# Series dielectric for the P = 10 run: 8 nm, not 5 nm

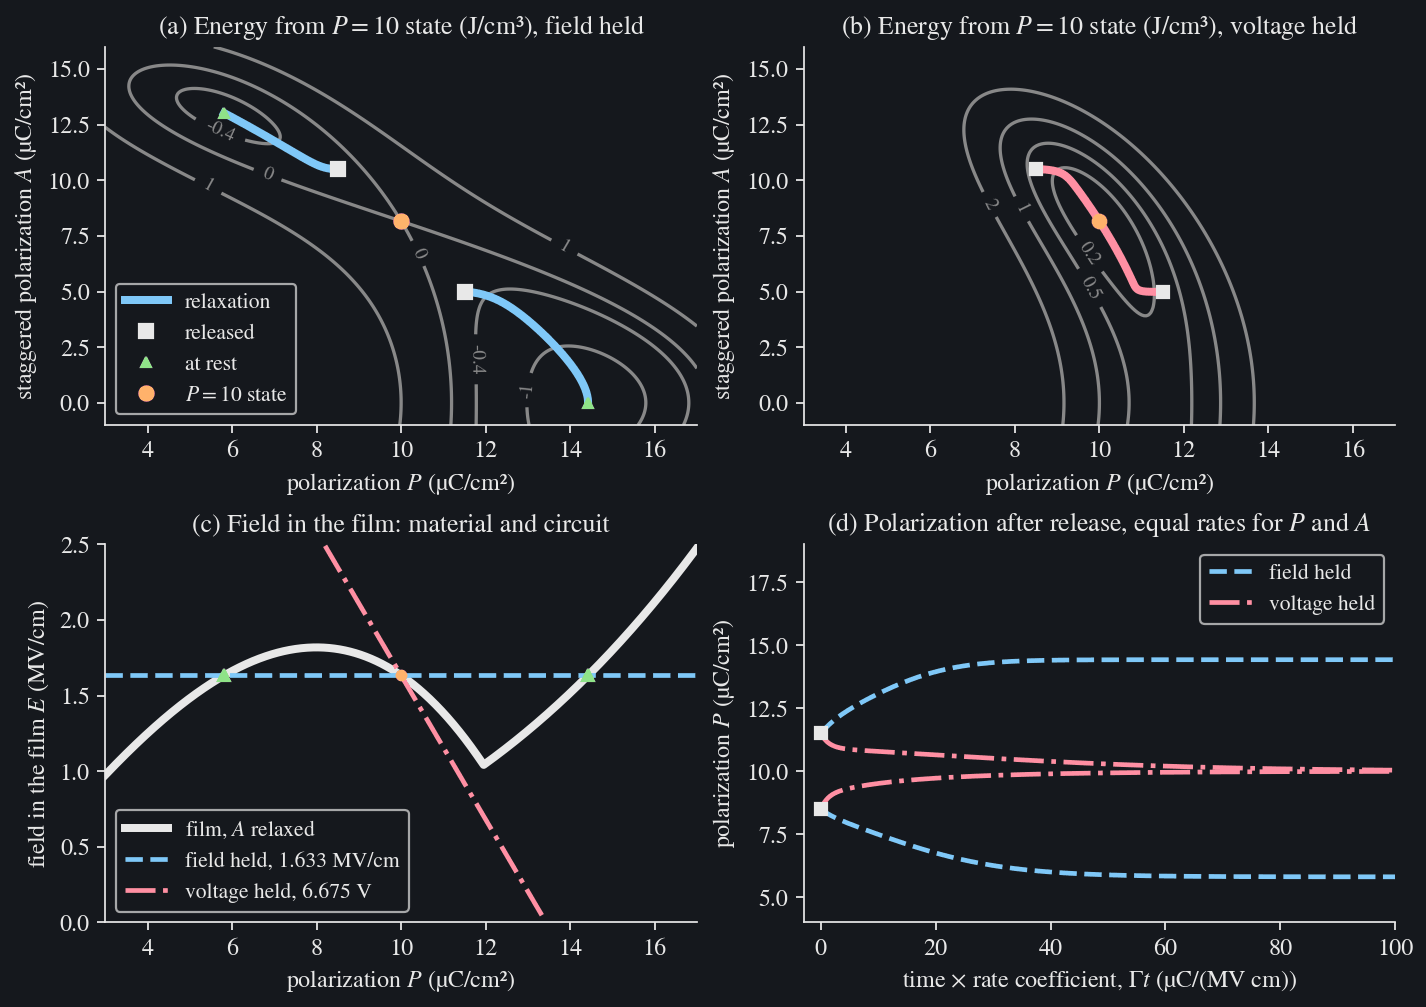

Hi Tomasi,

You asked whether the dielectric in the uniform-film run can go from 11 nm down to 5 nm to save voltage. Please use 8 nm. At 5 nm the film still has a stable state at $P=10$ µC/cm², but it won't return there from the right-hand starting point. The reason shows if you follow that one film after its release.

It is the 10 nm antiferroelectric film of our Landau model, with polarization $P$ and a staggered part $A$ that points opposite ways on the two sublattices. Each makes the other cost more energy. Find the lower white square in panel (a), at $A=5$. With the field held, the film slides away from the orange dot, loses all its $A$ and ends polar.

Now start from the same square in panel (b), where the voltage is held across the film and 11 nm of dielectric. The film sets off in the opposite direction, and its path has a sharp knee. Up to the knee, $P$ drops while $A$ barely moves. After it, $A$ grows back and pushes $P$ the rest of the way down to 10. The upper pink curve in panel (d) shows the same two stages as a quick fall and a long creep.

The knee decides the film's fate. With $A$ at 5, the staggered order can regrow only if $P$ is below about 11.3, because $A$ is at rest when

$$A^2=\frac{0.2-0.0014\,P^2}{0.0009}.$$

So the first, fast pull has to carry $P$ below 11.3. Read the knee's position in panel (b) and you'll see that the 11 nm layer does this with room to spare.

How hard the circuit pulls is the steepness of the pink line in panel (c): as $P$ rises, the dielectric takes more of the voltage and leaves less field for the film. For a layer of thickness $t_d$ in nm, with relative permittivity 25, the steepness is

$$k=\frac{1}{0.0885+22.1/t_d}\ \text{MV cm/µC}.$$

At 5 nm, $k$ is 0.22, less than half the drawn value of 0.48. The fast pull then stops near $P=11.4$, where the film's own field at $A=5$ balances the field from the circuit. That is just short of what is needed. $A$ keeps shrinking, the film softens, and $P$ turns round and climbs to a polar state near 12.3.

You can find the safe thickness with a ruler on panel (c). Pivot the pink line about the orange dot, which amounts to changing the thickness and resetting the voltage so that $P=10$ remains a balance point. Two positions matter:

- **Line along the white curve at the dot.** The steepness is about 0.19, which gives 4.3 nm. Anything thicker survives a small nudge, so your 5 nm passes this test.
- **Line through the sharp corner of the white curve.** The steepness is about 0.3, which gives just under 7 nm. Anything thicker leaves the dot as the only crossing, so there is no polar state for the film to escape to.

Between the two, the line meets the white curve three times, and where the film ends depends on where it starts. To check the two candidates, work out the height of each line at $P=12$:

- 5 nm: $1.63-0.22\times2=1.19$ MV/cm
- 8 nm: $1.63-0.35\times2=0.93$ MV/cm

Compare both with the height of the corner. One line passes above it and must cross the rising polar branch further on; the other passes below.

What sets the limit is therefore the whole stretch of curve between the dot and the corner. That stretch gets steeper towards the corner. The staggered order adds $0.0014\,PA^2$ to the film's field, and by the formula above, each further step in $P$ removes more $A^2$ than the last, with a larger $P$ multiplying the loss. A thickness chosen from the slope at the dot alone comes out too small for a film that starts far away.

For the input file: at $P=10$ the dielectric carries 4.58 MV/cm whatever its thickness, or 0.458 V per nm. Going from 11 to 8 nm saves 1.37 V, so set the stack to 5.30 V instead of 6.675 V. Let the run go well past $\Gamma t=100$, the end of panel (d), since the weaker pull makes the final creep slower. Those times also assume equal rate coefficients for $P$ and $A$.

Please don't pass the 8 nm on to the deposition group. All of this holds for a film that stays uniform in its plane, with model coefficients that aren't fitted to any sample. With our rough gradient energy, a sideways ripple of about 14 nm wavelength already lowers the energy of the $P=10$ state in the 11 nm stack, so a wide film would leave the uniform state even there.

Best,
Ingrid